# Response of a radical's resonance on graphene to coupling, level position and bandwidth

## Question

A radical is physisorbed on top of one carbon atom of graphene. Its orbital, at energy $\varepsilon_0$, couples to that carbon with a matrix element $V$ below 0.5 eV and becomes a resonance. The graphene band has a cutoff $D$. As a reference I assume the model parameters $\varepsilon_0$ = −0.5 eV, $V$ = 0.3 eV and $D$ = 6 eV, so every number below belongs to the model.

How do the position and width of the resonance respond to each of these changes, made one at a time?

1. I multiply $V$ by 1.5.
2. I halve $\varepsilon_0$.
3. I reverse the sign of $\varepsilon_0$.
4. I multiply $D$ by 1.1.

## The resonance condition

I measure energies from the Dirac point. I treat one spin orbital of the radical, orthogonal to the graphene states, with electron repulsion absorbed into a fixed $\varepsilon_0$. The local density of states per spin on the carbon is $\rho(E)=|E|/D^2$ for $|E|<D$ and zero outside, which integrates to one. I write $g=V^2/D^2$.

Eliminating the graphene states gives the orbital's Green function and self-energy,

$$G(E)=\frac{1}{E-\varepsilon_0-\Sigma(E)},\qquad \Sigma(E)=V^2\int_{-D}^{D}\frac{\rho(\varepsilon)\,d\varepsilon}{E-\varepsilon+i0}.$$

Inside the band, the pole gives $\operatorname{Im}\Sigma=-\pi g|E|$. For the principal value I pair the states at $+\varepsilon$ and $-\varepsilon$:

$$\operatorname{Re}\Sigma=g\,\mathrm{P}\!\int_0^D\frac{2E\varepsilon\,d\varepsilon}{E^2-\varepsilon^2}=-gEL,\qquad L(E)=\ln\!\left(\frac{D^2}{E^2}-1\right).\tag{1}$$

I define the resonance energy $E_r$ by $\operatorname{Re}G^{-1}=0$:

$$E_r\left[1+\frac{V^2}{D^2}\ln\!\left(\frac{D^2}{E_r^2}-1\right)\right]=\varepsilon_0.\tag{2}$$

The slope of the left side with respect to $E_r$ is

$$\frac1Z=1+g(L-K),\qquad K=\frac{2D^2}{D^2-E_r^2},$$

where $L$ without an argument means $L(E_r)$.

I restrict myself to $g<1/4$ and $0<|\varepsilon_0|<D/\sqrt2$. In the window $|E_r|<D/\sqrt2$ we have $L>0$ and $K<4$, so the slope is positive. The left side of (2) therefore rises monotonically from $-D/\sqrt2$ to $D/\sqrt2$, and the window contains a single root. Because $1+gL>1$, this root has the sign of $\varepsilon_0$ and lies closer to the Dirac point.

I track the pull $s$ towards the Dirac point and the unrenormalised half-width $\Gamma=-\operatorname{Im}\Sigma(E_r)$:

$$s=|\varepsilon_0|-|E_r|=g|E_r|L,\qquad \Gamma=\pi g|E_r|.\tag{3}$$

At the reference point $g$ = 0.00250, and (2) gives $E_r$ = −0.4938 eV, $s$ = 6.16 meV and $\Gamma$ = 3.88 meV, with $L$ = 4.99, $K$ = 2.01 and $Z$ = 0.9926.

Linearising $\operatorname{Re}G^{-1}$ about $E_r$ and holding $\operatorname{Im}\Sigma$ fixed turns the spectrum $-\operatorname{Im}G/\pi$ into a Lorentzian of weight $Z$ and half-width $Z\Gamma$ = 3.85 meV. The half-height points of the full spectrum give 3.85 meV.

## Predictions by reasoning

Equation (1) describes level repulsion. A pair of band states with $\varepsilon>|E|$ pushes the level towards the Dirac point, and a pair with $\varepsilon<|E|$ pushes it away. For $\varepsilon\gg|E|$ the integrand is $-2E/\varepsilon$, which builds up the logarithm. The width instead counts the states at the energy of the level.

Since $gL$ is 0.0125 at the reference point, I make my predictions to first order in $g$, replacing $E_r$ by $\varepsilon_0$ in the products in (3):

$$s\approx\frac{V^2}{D^2}|\varepsilon_0|L(\varepsilon_0),\qquad \Gamma\approx\pi\frac{V^2}{D^2}|\varepsilon_0|.$$

**1. Stronger coupling.** Repulsion and decay both scale as $V^2$. I expect the resonance to move towards the Dirac point and broaden, with $s$ and $\Gamma$ each multiplied by 2.25.

**2. Shallower level.** The density of states at the level halves, so $\Gamma$ should halve. The pull has the same factor $|\varepsilon_0|$, but more of the band now pushes inwards and the logarithm grows. I expect $s$ to be multiplied by 0.640.

**3. Mirrored level.** The density of states is even and the left side of (2) is odd. Thus $E_r$ changes sign, while $s$ and $\Gamma$ stay the same. A level that was pushed up is now pushed down.

**4. Wider band.** The same total weight is spread more thinly, and $\rho$ at the level falls as $D^{-2}$. I expect $\Gamma$ to be multiplied by 0.826. The longer logarithm partly compensates in the pull, whose factor should be 0.858. The resonance moves back towards $\varepsilon_0$.

## Calculation

I solve (2) numerically for each case and evaluate (3). Ratios are taken to the reference values.

| Change | $E_r$ (eV) | $s$ ratio, predicted | $s$ ratio, solved | $\Gamma$ ratio, predicted | $\Gamma$ ratio, solved |
|---|---|---|---|---|---|
| 1. Stronger coupling | −0.4863 | 2.250 | 2.229 | 2.250 | 2.216 |
| 2. Shallower level | −0.2461 | 0.640 | 0.638 | 0.500 | 0.498 |
| 3. Mirrored level | 0.4938 | 1 | 1.000 | 1 | 1.000 |
| 4. Wider band | −0.4947 | 0.858 | 0.859 | 0.826 | 0.828 |

Every predicted direction is confirmed. The largest relative error of a predicted ratio is 1.6 %.

To include the feedback of the shift on itself, I differentiate (2), using $\partial L/\partial\ln D=K$:

$$\frac{d\ln|E_r|}{Z}=(1+gL)\,d\ln|\varepsilon_0|-2gL\,d\ln V+g(2L-K)\,d\ln D.$$

Combining this with (3) gives the local response exponents, evaluated here at the reference point.

| Parameter $p$ | $\partial\ln s/\partial\ln p$ | Value | $\partial\ln\Gamma/\partial\ln p$ | Value |
|---|---|---|---|---|
| $V$ | $2Z$ | 1.985 | $2Z(1-gK)$ | 1.975 |
| $\lvert\varepsilon_0\rvert$ | $Z(1+gL)(1-K/L)$ | 0.599 | $Z(1+gL)$ | 1.005 |
| $D$ | $-Z(2-K/L)$ | -1.585 | $-Z(2-gK)$ | -1.980 |

Each column of exponents sums to one, because scaling all three energies by a common factor scales $s$ and $\Gamma$ by that factor.

The width's exponent for $V$ equals $2-2gLZ$, which is below 2. Stronger coupling moves the level to where there are fewer states, so the solved width in case 1 falls short of my prediction.

The pull's exponent for $V$ is positive throughout the window. At the reference $\varepsilon_0$ and $D$, any coupling below 0.5 eV therefore pulls the level by less than 16.9 meV, the value at that limit, which is 3.4 % of $|\varepsilon_0|$.

## Which signs depend on the starting point?

The three width exponents keep their signs throughout the window, since $gK<1$. Two of the pull exponents do not, because $L$ falls and $K$ rises with $|E_r|$. The response to $|\varepsilon_0|$ reverses at $L=K$, where $|E_r|/D$ = 0.313. The response to $D$ reverses at $2L=K$, where $|E_r|/D$ = 0.467.

I test this with an assumed deep level at −4 eV, beyond both thresholds, keeping the reference $V$ and $D$. Its pull is 2.25 meV. Halving the level energy raises the pull to 10.4 meV, and widening the band as in case 4 raises it to 4.52 meV. Both responses are opposite to those of the reference level.

The two sign reversals appear when I solve (2) for the pull as a function of $\varepsilon_0$, here for the reference $V$ = 0.3 eV and $D$ = 6 eV, for $V$ multiplied by 1.5, and for $D$ multiplied by 1.1. The reference curve peaks at $L=K$, and the wider band lowers the pull of shallow levels but raises it for deep ones, the curves crossing slightly beyond the mark $2L=K$ because the step in $D$ is finite. Stronger coupling increases the pull at every level position.

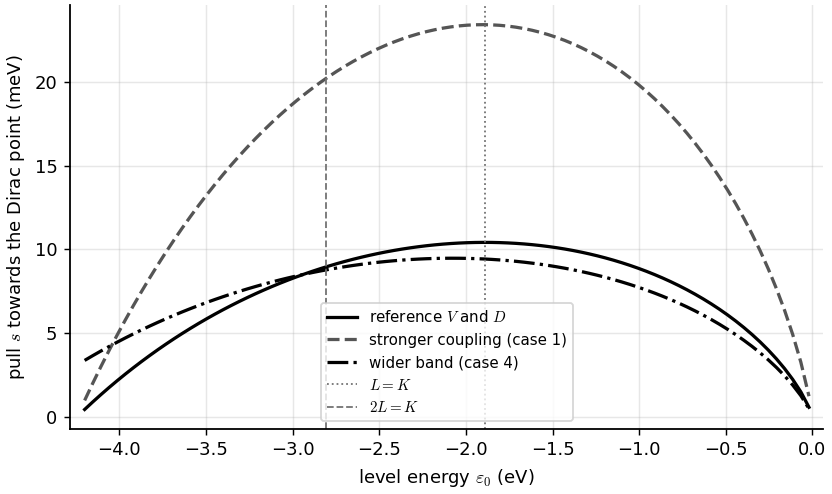

## Can one change undo another?

Suppose I strengthen the coupling as in case 1 and then move $\varepsilon_0$ until $\Gamma$ regains its reference value. Dividing the two relations in (3) gives

$$\frac{s}{\Gamma}=\frac1\pi\ln\!\left(\frac{D^2}{E_r^2}-1\right).$$

Restoring $\Gamma$ requires dividing $|E_r|$ by 2.25. This increases the logarithm, so I predict a pull above the reference value.

Inserting the required $E_r$ = −0.219 eV into (2) gives $\varepsilon_0$ = −0.228 eV. The half-width is again 3.88 meV, while the pull is 8.17 meV, or 1.33 times its reference value. At fixed $D$, moving the level can cancel the broadening caused by stronger coupling, but the same move leaves an increased pull towards the Dirac point.